# Fast neutrals from a uniform-field sheath: predicting the response

## The model

Neon process gas fills a cathode sheath that extends from $x=0$ to a wafer at $x=L$. The results hold under these premises:

- The field has uniform magnitude $F$, so the sheath voltage is $V=FL$.
- Ions of charge $e$ enter at $x=0$ from rest, and the gas atoms are at rest.
- The one collision process is symmetric charge exchange: the ion becomes a neutral that keeps its velocity, and a new ion starts from rest.
- The cross-section $\sigma$ is independent of energy. In an ideal gas at fixed temperature $T_g$, the mean free path $\lambda=k_BT_g/(p\sigma)$ is inversely proportional to the pressure $p$.
- Fast neutrals reach the wafer without further collisions.
- $V$, $L$ and $p$ can be set independently.

Define the collision number $K$ and the energy $T$ gained over one mean free path:

$$K=\frac{L}{\lambda},\qquad T=eF\lambda=\frac{eV}{K}.$$

## The spectrum

**Predict.** How many fast neutrals does one incident ion produce?

Follow the charge as it passes from atom to atom. In each slice $dx$ it collides with probability $dx/\lambda$, whatever its history. Each collision releases one neutral, so the mean number should be $K$.

A flight that starts from rest and ends after a distance $s$ gives a neutral of energy $E=eFs$. The probability of ending within $ds$ is $\exp(-s/\lambda)\,ds/\lambda$, provided the flight fits inside the sheath. One flight starts at $x=0$. On average another $(L-s)/\lambda$ start at collisions early enough to leave room for the length $s$. Adding these and using $s/\lambda=E/T$ gives the number of neutrals per incident ion per unit energy:

$$N(E)=\frac1T\exp\!\left(-\frac ET\right)\left(1+K-\frac ET\right),\qquad 0<E<eV. \tag{1}$$

With $u=E/T$, the function $(1+K-u)\exp(-u)$ is the derivative of $(u-K)\exp(-u)$. The number of neutrals above a threshold $E_c<eV$ is therefore

$$M=\int_{E_c}^{eV}N\,dE=K(1-\varepsilon)\exp(-K\varepsilon),\qquad \varepsilon=\frac{E_c}{eV}. \tag{2}$$

At $E_c=0$ this equals $K$, as predicted. In terms of the run-up distance $s_c=E_c/(eF)$,

$$M=\frac{L-s_c}{\lambda}\,\exp\!\left(-\frac{s_c}{\lambda}\right). \tag{3}$$

The first factor counts the collisions beyond $x=s_c$. The second is the survival probability: the chance that the stretch $s_c$ before such a collision was free of collisions.

Integration by parts turns the total neutral energy $\int EN\,dE$ into $\int_0^{eV}M\,dE_c$. The neutrals' share $f$ of the work $eV$, and their mean energy $\bar E$, are then

$$f=1-\frac{1-\exp(-K)}{K}=1-\int_0^1\exp(-Ky)\,dy, \tag{4}$$

$$\bar E=Tf=eV\int_0^1(1-y)\exp(-Ky)\,dy. \tag{5}$$

The integrals show that $f$ rises with $K$, while $\bar E$ falls with $K$ at fixed $V$. The ion that reaches the wafer carries the remaining share $1-f$.

## The reference case

Take $V$ = 300 V and $K$ = 6, with an assumed threshold $E_c$ = 100 eV for a model surface process. Then $\varepsilon=1/3$ and $s_c=2\lambda$. The model gives $T$ = 50 eV, $\bar E$ = 41.7 eV, $f$ = 0.834 and $M$ = 0.541. Each change below starts from this case, whose values carry the subscript 0.

## Change 1: double the pressure at fixed voltage and thickness

**Predict.** The number of neutrals doubles. Do more of them exceed the threshold?

**Reasoning.** The mean free path halves, so $T$ halves. Since $f$ rises, $\bar E=Tf$ falls to somewhat more than half its value. In Eq. (3), $s_c$ is unchanged. The collision count doubles, but the survival probability is squared, from $\exp(-2)$ to $\exp(-4)$. That loss outweighs the factor 2, so $M$ should fall.

**Calculation.** Equation (5) gives $\bar E$ = 22.9 eV, and Eq. (2) gives

$$\frac{M}{M_0}=2\exp\!\left(-\frac{E_c}{T_0}\right),$$

which is 0.271. The sign of the effect depends on the threshold: doubling the pressure raises $M$ if $E_c$ lies below $T_0\ln2$ = 34.7 eV.

For small changes,

$$\left.\frac{\partial\ln M}{\partial\ln K}\right|_V=1-K\varepsilon, \tag{6}$$

which is −1.0 in the reference case. The slope passes from positive to negative at $K=1/\varepsilon$, so $M$ is greatest when $\lambda=s_c$. Here that occurs at half the reference pressure, where $M$ = 0.736.

## Change 2: double the voltage at fixed thickness and pressure

**Predict.** Which of $K$, $f$, $\bar E$ and $M$ respond, and does any of them more than double?

**Reasoning.** The collision positions do not depend on the field. The number of neutrals and their energy share therefore stay fixed, while every energy doubles. The run-up distance halves, which helps both factors of Eq. (3). The length $L-s_c$ grows from $2L/3$ to $5L/6$, and the survival probability grows from $\exp(-2)$ to $\exp(-1)$. The second gain by itself exceeds 2, so $M$ should more than double.

**Calculation.** The mean energy becomes 83.4 eV. Halving $\varepsilon$ in Eq. (2) gives

$$\frac{M}{M_0}=\frac{1-\varepsilon_0/2}{1-\varepsilon_0}\exp\!\left(\frac{K_0\varepsilon_0}{2}\right),$$

which is 3.40. For small changes,

$$\left.\frac{\partial\ln M}{\partial\ln V}\right|_K=K\varepsilon+\frac{\varepsilon}{1-\varepsilon}. \tag{7}$$

This slope is positive for $0<\varepsilon<1$ and equals 2.5 in the reference case.

## Change 3: double the thickness at fixed field and pressure

**Predict.** The voltage doubles again. Does the mean energy double too?

**Reasoning.** The field and the mean free path are unchanged, so $T$ is unchanged. Because $f<1$, the mean energy stays below $T_0$, and it can rise by no more than the factor $1/f_0$ = 1.20. The survival probability is also unchanged. The length $L-s_c$ becomes $2L-s_c$, so $M$ should somewhat more than double.

**Calculation.** With $K$ = 12, the mean energy is 45.8 eV, a factor 1.10 above the reference. Equation (3) gives

$$\frac{M}{M_0}=\frac{2-\varepsilon_0}{1-\varepsilon_0},$$

which is 2.50. At fixed field, $K$ and $V$ both scale with $L$. The slope $\partial\ln M/\partial\ln L$ is thus the sum of Eqs. (6) and (7), namely $1/(1-\varepsilon)$, or 1.5 in the reference case.

## Change 4: double the thickness at fixed voltage and pressure

**Predict.** Is a new calculation needed?

**Reasoning.** The field halves, so $T$ halves and $K$ doubles. Equation (1) is fixed by these two quantities, and they take the same values as in Change 1. The whole spectrum must be the same as there.

**Calculation.** Now $s_c=4\lambda$ and $L-s_c=8\lambda$, so Eq. (3) gives $M=8\exp(-4)$, or 0.147. At fixed voltage the spectrum depends on pressure and thickness through the product $pL$. Halving the pressure would therefore undo this change.

| Case | Neutrals per ion, $K$ | $T$ (eV) | $\bar E$ (eV) | $f$ | $M$ |
|---|---|---|---|---|---|
| Reference | 6 | 50 | 41.7 | 0.834 | 0.541 |
| Changes 1 and 4 | 12 | 25 | 22.9 | 0.917 | 0.147 |
| Change 2 | 6 | 100 | 83.4 | 0.834 | 1.84 |
| Change 3 | 12 | 50 | 45.8 | 0.917 | 1.35 |

## Compensating one change with another

**Predict.** After the pressure is doubled at fixed thickness, what voltage restores $M$ to $M_0$?

**Reasoning.** At 300 V, $M$ is too small by a factor 3.69. At 600 V, the values of $K$ and $T$ are those of Change 3, and $M$ is too large. The answer lies between these voltages. At the doubled pressure and the original voltage, the slope in Eq. (7) is 4.5, and a power law with this exponent suggests 401 V. The slope decreases as $V$ rises, so this estimate should be low.

**Calculation.** Put $w=K-E_c/T$ with $K=2K_0$. The condition $M=M_0$ becomes $w\exp w=M_0\exp K$. Its solution is $w=W(M_0\exp K)$, where $W$ is the principal branch of the Lambert function. Hence

$$V=\frac{K\,E_c/e}{K-W(M_0\exp K)},$$

which is 424 V. At this voltage the number of neutrals above threshold is restored, but their overall mean energy is 32.4 eV, below the reference value of 41.7 eV. With twice as many neutrals, the energy they deliver per incident ion rises from 250 eV to 389 eV.

How do pressure and voltage together set the number of neutrals above threshold? The curves show Eq. (2) against $K$, which is proportional to $pL$, for $E_c$ = 100 eV and $V$ = 300, 424 and 600 V, with the worked cases marked at $K$ = 6 and 12. Each curve peaks at $K=1/\varepsilon$, so a higher voltage raises the maximum and moves it to larger $K$; the compensating 424 V curve falls back to $M_0$ just at the doubled pressure, $K$ = 12.

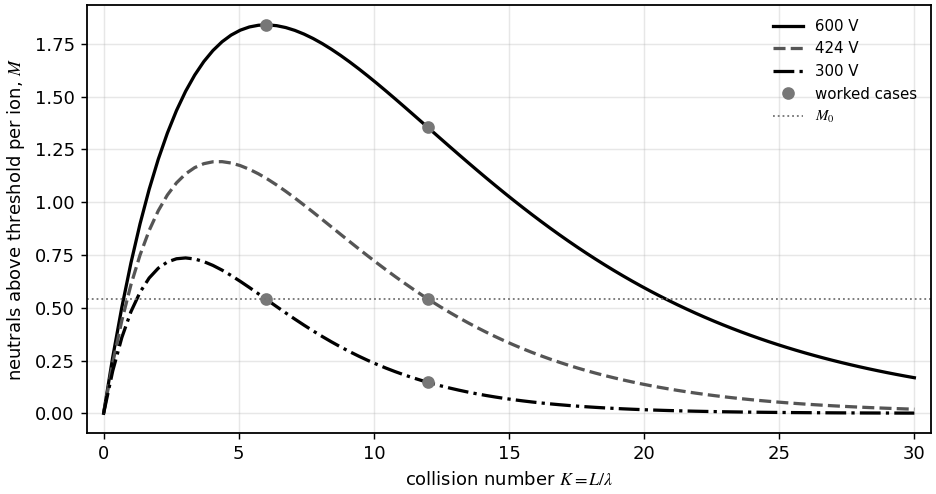

